\section*{Premises and target}

I want the echo amplitude of spins diffusing in a closed container under an arbitrary gradient waveform. The spins are independent, with gyromagnetic ratio $\gamma$ and constant diffusion coefficient $D$. They fill a bounded connected region $\Omega$ of volume $V$, whose walls reflect them without relaxing them. In the rotating frame the longitudinal field is $G(t)x$, and the complex transverse magnetization $\psi$ precesses at the angular velocity $-\gamma G(t)x$.

An ideal, instantaneous $\pi$ pulse conjugates $\psi$. After an odd number of such pulses I follow $\psi^*$ instead, which amounts to reversing the gradient. So $G(t)$ means the effective gradient, taken bounded and piecewise continuous. I divide out uniform transverse relaxation, start from $\psi=1$, and define the signal $E$ as the volume average of $\psi$ at time $T$.

With $\nu$ the outward normal, the real orthonormal modes of the container obey
\begin{equation}
-\nabla^2u_n=\lambda_nu_n,\qquad \partial_\nu u_n=0\ \text{on the wall},
\end{equation}
with $u_0=V^{-1/2}$ and $\lambda_0=0$. I define two real symmetric matrices,
\begin{equation}
\Lambda_{mn}=\Lambda_n\delta_{mn},\quad \Lambda_n=D\lambda_n,\qquad B_{mn}=\int_\Omega u_m\,x\,u_n\,dV .
\end{equation}
The statement to be derived twice is
\begin{equation}\label{main}
\frac{dc}{dt}=-\bigl(\Lambda+i\gamma G(t)B\bigr)c,\qquad c_n(0)=\delta_{n0},\qquad E=c_0(T).
\end{equation}

\section*{Route 1: projecting the field equation}

The magnetization is carried by the Fick flux $-D\nabla\psi$ and precesses locally. Its balance is the Bloch--Torrey equation, with no flux through the wall:
\begin{equation}\label{bt}
\partial_t\psi=D\nabla^2\psi-i\gamma G(t)x\psi,\qquad \partial_\nu\psi=0 .
\end{equation}
The modes are complete, so I write
\begin{equation}
\psi=V^{1/2}\sum_nc_nu_n,\qquad c_m=V^{-1/2}\int_\Omega u_m\psi\,dV .
\end{equation}
This normalization makes $c_0$ the volume average of $\psi$ and turns $\psi=1$ into $c_n(0)=\delta_{n0}$. I multiply \eqref{bt} by $V^{-1/2}u_m$ and integrate. Green's second identity moves the Laplacian onto the mode:
\begin{equation}\label{green}
\int_\Omega u_m\nabla^2\psi\,dV=\oint(u_m\partial_\nu\psi-\psi\,\partial_\nu u_m)\,dS-\lambda_m\int_\Omega u_m\psi\,dV .
\end{equation}
Both wall terms vanish, so diffusion contributes $-\Lambda_mc_m$. Since $x$ is bounded, I may insert the expansion term by term in the precession term, which gives $-i\gamma G\sum_nB_{mn}c_n$. Together these are \eqref{main}.

On an interval of constant gradient the solution is a matrix exponential. For steps $G_1,\dots,G_K$ of durations $\tau_1,\dots,\tau_K$, the earliest standing on the right,
\begin{equation}\label{prod}
E=\Bigl[e^{-\tau_K(\Lambda+i\gamma G_KB)}\cdots e^{-\tau_1(\Lambda+i\gamma G_1B)}\Bigr]_{00}.
\end{equation}
The pulsed-gradient spin echo (PGSE) has $+G$ on $(0,\delta)$ and $-G$ on $(\Delta,\Delta+\delta)$, with $\Delta\ge\delta$. Each factor in \eqref{prod} is a symmetric matrix, so transposition reverses the order of the factors and keeps the $00$ element. Hence
\begin{equation}\label{pgse}
E=\Bigl[e^{-\delta(\Lambda+i\gamma GB)}\,e^{-(\Delta-\delta)\Lambda}\,e^{-\delta(\Lambda-i\gamma GB)}\Bigr]_{00}.
\end{equation}
Complex conjugation reverses the order as well, so this signal is real.

For weak gradients I solve \eqref{main} in powers of $G$, starting from $c_n^{(0)}=\delta_{n0}$. The first order is
\begin{equation}
c_n^{(1)}(t)=-i\gamma B_{n0}\int_0^tG(s)\,e^{-\Lambda_n(t-s)}\,ds .
\end{equation}
Inserting it in $\dot c_0^{(2)}=-i\gamma G\sum_nB_{0n}c_n^{(1)}$ gives $c_0^{(2)}(T)=-\gamma^2\sum_nB_{0n}^2F_n$, where
\begin{equation}\label{Fn}
F_n=\int_0^Tdt\int_0^tds\,G(t)G(s)\,e^{-\Lambda_n(t-s)} .
\end{equation}
At an echo $\int_0^TG\,dt=0$, so $c_0^{(1)}(T)$ and $F_0=\frac12(\int_0^TG\,dt)^2$ both vanish, and
\begin{equation}\label{gpa}
\ln E=-\gamma^2\sum_{n\ge1}B_{0n}^2F_n+O(G^3).
\end{equation}

\section*{Route 2: averaging the phase over paths}

Now I set \eqref{bt} aside and follow one molecule. Its position $\mathbf r(t)$ is a Markov process, reflected Brownian motion, with uniform initial density $1/V=u_0^2$ and transition density
\begin{equation}\label{prop}
p(\mathbf r',t\,|\,\mathbf r)=\sum_nu_n(\mathbf r')\,e^{-\Lambda_nt}\,u_n(\mathbf r).
\end{equation}
The uniform density is stationary under \eqref{prop}. The signal is an average over paths,
\begin{equation}
E=\langle e^{-i\varphi}\rangle,\qquad \varphi=\gamma\int_0^TG(t)\,x(t)\,dt .
\end{equation}
With $X$ the largest $|x|$ in the container, every path has $|\varphi|\le\Phi=|\gamma|X\int_0^T|G|\,dt$. The exponential series is therefore dominated by $\sum_k\Phi^k/k!$, and I may average it term by term. In $\varphi^k$ the $k!$ orderings of the times contribute equally and cancel the factorial:
\begin{equation}\label{mom}
E=1+\sum_{k\ge1}(-i\gamma)^k\int_{0<t_1<\dots<t_k<T}d^kt\;G(t_1)\cdots G(t_k)\,\langle x(t_1)\cdots x(t_k)\rangle .
\end{equation}

By the Markov property the joint density of the $k$ positions is $1/V$ times $k-1$ transition densities. I insert \eqref{prop} for each, and assign one factor $u_0$ of $1/V$ to the first position and the other to the last. Every position then appears in two modes and one factor $x$, so its integral is an element of $B$. The sums over modes are matrix products:
\begin{equation}\label{corr}
\langle x(t_1)\cdots x(t_k)\rangle=\bigl[B\,e^{-(t_k-t_{k-1})\Lambda}B\cdots e^{-(t_2-t_1)\Lambda}B\bigr]_{00}.
\end{equation}

To sum \eqref{mom}, I define
\begin{equation}
U_0(t)=e^{-t\Lambda},\qquad U_k(t)=-i\gamma\int_0^te^{-(t-s)\Lambda}\,G(s)B\,U_{k-1}(s)\,ds .
\end{equation}
Written out, $U_k(T)$ contains the matrix string of \eqref{corr} between $e^{-(T-t_k)\Lambda}$ and $e^{-t_1\Lambda}$. These outer factors leave the $00$ element unchanged because $\Lambda_0=0$. Thus $[U_k(T)]_{00}$ is the $k$th term of \eqref{mom}.

The operator norms obey $\|e^{-t\Lambda}\|\le1$ and $\|B\|\le X$, so $\|U_k\|\le\Phi^k/k!$. The sum $U=\sum_kU_k$ converges for any gradient strength, has $E=U_{00}(T)$, and satisfies
\begin{equation}\label{volt}
U(t)=e^{-t\Lambda}-i\gamma\int_0^te^{-(t-s)\Lambda}\,G(s)B\,U(s)\,ds .
\end{equation}
Differentiating each element gives $\dot U=-(\Lambda+i\gamma GB)U$ with $U(0)$ the identity. The column $c_n=U_{n0}$ therefore obeys \eqref{main}.

The difference of two bounded solutions of \eqref{volt} obeys the homogeneous equation. Iterating that $k$ times bounds the difference by a constant times $\Phi^k/k!$, which tends to zero. The solution is thus unique, and for stepped waveforms it is the product \eqref{prod}, with \eqref{pgse} as the PGSE case.

At an echo, \eqref{corr} gives the first two moments of the phase:
\begin{equation}
\langle\varphi\rangle=\gamma B_{00}\int_0^TG\,dt=0,\qquad \tfrac12\langle\varphi^2\rangle=\gamma^2\sum_{n\ge1}B_{0n}^2F_n .
\end{equation}
A Gaussian phase with these moments would give $E_{\rm G}=\exp(-\langle\varphi^2\rangle/2)$. The second-order term \eqref{gpa} is therefore the Gaussian phase series $\ln E_{\rm G}$.

\section*{Matrix elements for a slab and a cylinder}

I reduce $B$ to a wall integral. Let $I_{mn}=\int_\Omega u_m\partial_xu_n\,dV$. Integration by parts with $\partial_\nu u_n=0$ gives
\begin{align}
(\lambda_m-\lambda_n)B_{mn}&=I_{nm}-I_{mn},\\
\oint\nu_xu_mu_n\,dS&=I_{mn}+I_{nm},\\
\oint\nu_x\nabla u_m\cdot\nabla u_n\,dS&=\lambda_mI_{mn}+\lambda_nI_{nm}.
\end{align}
Eliminating $I_{mn}$ and $I_{nm}$ leaves
\begin{equation}\label{wall}
(\lambda_m-\lambda_n)^2B_{mn}=\oint\nu_x\bigl[(\lambda_m+\lambda_n)u_mu_n-2\nabla u_m\cdot\nabla u_n\bigr]dS .
\end{equation}

For the slab $0<x<L$, the modes with $n\ge1$ are $u_n=\sqrt{2/L}\cos(n\pi x/L)$, with $\Lambda_n=D(n\pi/L)^2$. Symmetry gives $B_{nn}=L/2$. For distinct $m,n\ge1$, \eqref{wall} gives
\begin{equation}
B_{0n}=\sqrt2\,L\,\frac{(-1)^n-1}{(n\pi)^2},\qquad B_{mn}=2L\,\frac{[(-1)^{m+n}-1](m^2+n^2)}{\pi^2(m^2-n^2)^2}.
\end{equation}
In \eqref{Fn} each PGSE lobe paired with itself contributes $G^2(\Lambda_n\delta-1+e^{-\Lambda_n\delta})/\Lambda_n^2$. The two lobes paired with each other contribute $-G^2e^{-\Lambda_n(\Delta-\delta)}(1-e^{-\Lambda_n\delta})^2/\Lambda_n^2$. Reflection about the midplane reverses $\varphi$ at an echo, so $E$ is even in $G$, and
\begin{multline}
\ln E=-\frac{8\gamma^2G^2L^6}{\pi^8D^2}\sum_{n\ \rm odd}\frac1{n^8}\Bigl[2\Lambda_n\delta-2+2e^{-\Lambda_n\delta}+2e^{-\Lambda_n\Delta}\\
-e^{-\Lambda_n(\Delta-\delta)}-e^{-\Lambda_n(\Delta+\delta)}\Bigr]+O(G^4).
\end{multline}

For a cylinder of radius $R$ with the gradient across its axis, $x=r\cos\theta$. Both $x$ and the initial state are uniform along the axis and even in $\theta$, so I need the cosine modes of the disk:
\begin{equation}
u_n=\frac{\beta_n}{R}\sqrt{\frac{2-\delta_{l_n0}}{\pi}}\;\frac{J_{l_n}(\alpha_nr/R)}{J_{l_n}(\alpha_n)}\cos l_n\theta,\qquad \beta_n=\frac{\alpha_n}{\sqrt{\alpha_n^2-l_n^2}} .
\end{equation}
Here $J_{l_n}'(\alpha_n)=0$ and $\Lambda_n=D\alpha_n^2/R^2$. I number the modes by increasing $\alpha_n$; the constant mode has $l_0=\alpha_0=0$ and $\beta_0=1$.

The angular integral makes $B_{mn}$ vanish unless $|l_m-l_n|=1$. On the wall the gradients of the modes are tangential. For $l\ge1$ the integrals of $\cos\theta\cos l\theta\cos(l+1)\theta$ and $\cos\theta\sin l\theta\sin(l+1)\theta$ over the circle both equal $\pi/2$; for $l=0$ they are $\pi$ and $0$. For the coupled pairs \eqref{wall} then gives
\begin{equation}\label{disk}
B_{mn}=R\,\beta_m\beta_n\sqrt{1+\delta_{l_m0}+\delta_{l_n0}}\;\frac{\alpha_m^2+\alpha_n^2-2l_ml_n}{(\alpha_m^2-\alpha_n^2)^2}.
\end{equation}
In particular $B_{0n}^2=2R^2/[\alpha_n^2(\alpha_n^2-1)]$ for the modes with $l_n=1$.

\section*{A CPMG train in a gas line}

I apply a Carr--Purcell--Meiboom--Gill (CPMG) train in a steady gradient $G$, with $\pi$ pulses at $\tau,3\tau,\dots$ and echo $N$ at $T=2N\tau$. Over two echo periods the effective gradient has the signs $+,-,-,+$, each for a time $\tau$. For even $N$, \eqref{prod} becomes
\begin{equation}\label{cpmg}
E=\bigl[(P\bar P\bar PP)^{N/2}\bigr]_{00},\qquad P=e^{-\tau(\Lambda+i\gamma GB)},
\end{equation}
where $\bar P$ is the complex conjugate of $P$. To evaluate it I substitute $c_n=i^{l_n}\tilde c_n$, which turns $iB$ into a real antisymmetric matrix and keeps the $00$ element.

For the Gaussian series, let $\sigma(t)$ be the sign of the effective gradient and let $\dot y=-\Lambda_ny+\sigma$ with $y(0)=0$. Then $F_n=G^2\int_0^T\sigma y\,dt$. I put $q=e^{-\Lambda_n\tau}$ and call $z_j$ the value of $\sigma y$ at $t=2j\tau$. Integrating across one echo period gives
\begin{align}
z_{j+1}&=-q^2z_j+\frac{(1-q)^2}{\Lambda_n},\\
\int_{2j\tau}^{2(j+1)\tau}\sigma y\,dt&=\frac{2\tau+(1-q)^2z_j}{\Lambda_n}-\frac{(1-q)(3-q)}{\Lambda_n^2}.
\end{align}
With $z_0=0$ the recursion has the solution $z_j=(1-q)^2[1-(-q^2)^j]/[\Lambda_n(1+q^2)]$. Summing over $N$ periods,
\begin{equation}\label{Fcpmg}
F_n=\frac{G^2}{\Lambda_n^2}\Bigl\{2N(\Lambda_n\tau-\tanh\Lambda_n\tau)-(1-\operatorname{sech}\Lambda_n\tau)^2\bigl[1-(-q^2)^N\bigr]\Bigr\}.
\end{equation}

My example is a model process gas with assumed values $D$ = 4 mm$^2$/s and $\gamma$ = 2.7 × 10⁸ rad/(s T), in a line of radius 0.2 mm. I take $\tau$ = 2 ms and read echo 8, at 32 ms. The slowest decaying mode has $\alpha_1$ = 1.841 and $\Lambda_1\tau$ = 0.678. Keeping the 13 lowest modes in both \eqref{cpmg} and the Gaussian series, I obtain for this model:

\begin{center}
\begin{tabular}{ccc}
$G$ (T/m) & $E$, matrix product & $E_{\rm G}$, Gaussian series\\
\hline
0.005 & 0.8058 & 0.8058\\
0.01 & 0.4220 & 0.4216\\
0.02 & 0.0325 & 0.0316
\end{tabular}
\end{center}

Reducing the basis to the 7 lowest modes changes $E$ in the last row by 0.31 percent. The cylinder is symmetric under $x\to-x$, so the expansion of $\ln(E/E_{\rm G})$ has no term below $G^4$. Doubling the gradient from the first row to the second multiplies this logarithm by 19.9; a pure fourth-order term would give 16.

How fast does the error of the Gaussian series grow with the gradient? I plot $\ln(E/E_{\rm G})$ against $G$ for echo 8, with $\tau$ = 2 ms and $R$ = 0.2 mm, beside a pure $G^4$ law drawn through the value at 0.005 T/m. The error follows that law closely at weak gradients and then rises faster, until at 0.02 T/m the matrix product exceeds the Gaussian series by 3.0 percent.

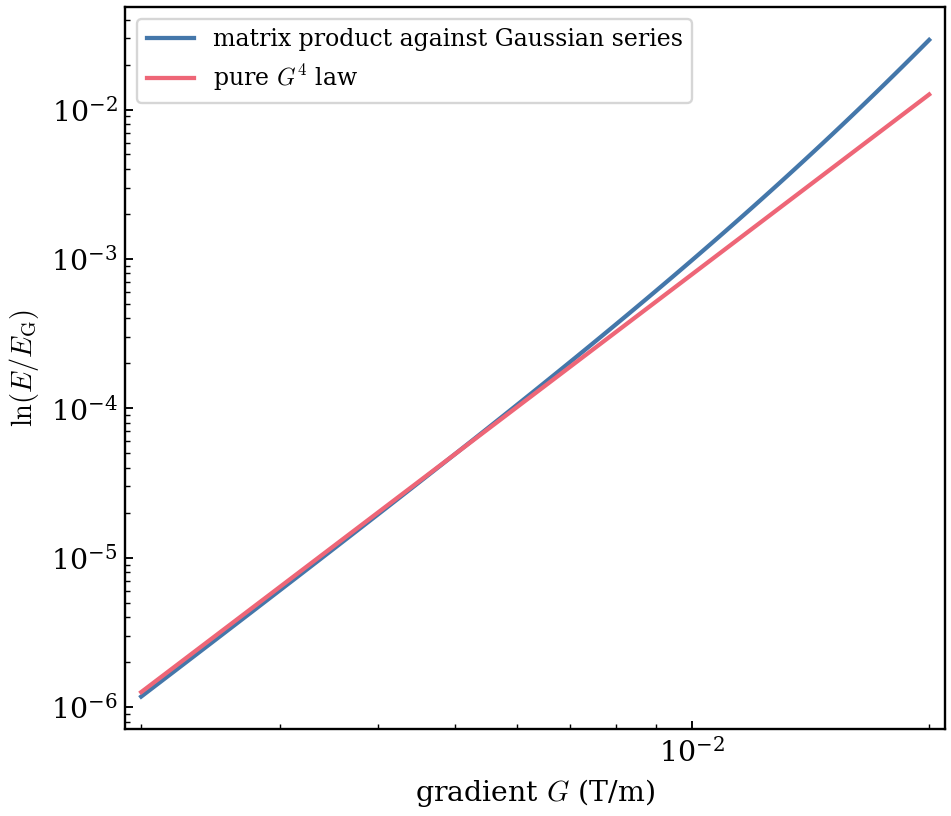

\section*{What each route assumes}

Both routes use a field linear in $x$, ideal pulses, uniform bulk relaxation, a uniform initial state and a complete set of modes in a bounded container. Neither restricts the strength or duration of the gradient. The Gaussian series adds the echo condition and drops the terms of $\ln E$ beyond second order. The table adds the finite basis and the assumed $D$ and $\gamma$.

Route 1 assumes a magnetization field with a local Fick flux, smooth enough for Green's identity, and makes no statement about individual paths. The wall enters through the surface term in \eqref{green}. That term also vanishes if $\psi$ and the modes share the relaxing condition $D\partial_\nu\psi+\kappa\psi=0$, with surface relaxivity $\kappa$. The differential equation in \eqref{main} then holds with the new modes, while the initial vector becomes $c_n(0)=V^{-1/2}\int_\Omega u_n\,dV$ and the signal becomes $\sum_nc_n(0)c_n(T)$.

Route 2 assumes paths that are Markovian, stationary and unaffected by the spin state, each carrying a phase of unit modulus. It needs the bound on $x$ to exchange sum and average, and it needs no field equation for $\psi$. The motion enters through the expansion \eqref{prop} alone. The derivation therefore holds for any Markov motion whose transition density has that form, with real orthonormal modes, nonnegative rates and a constant mode of rate zero, whether or not the modes are those of the Laplacian.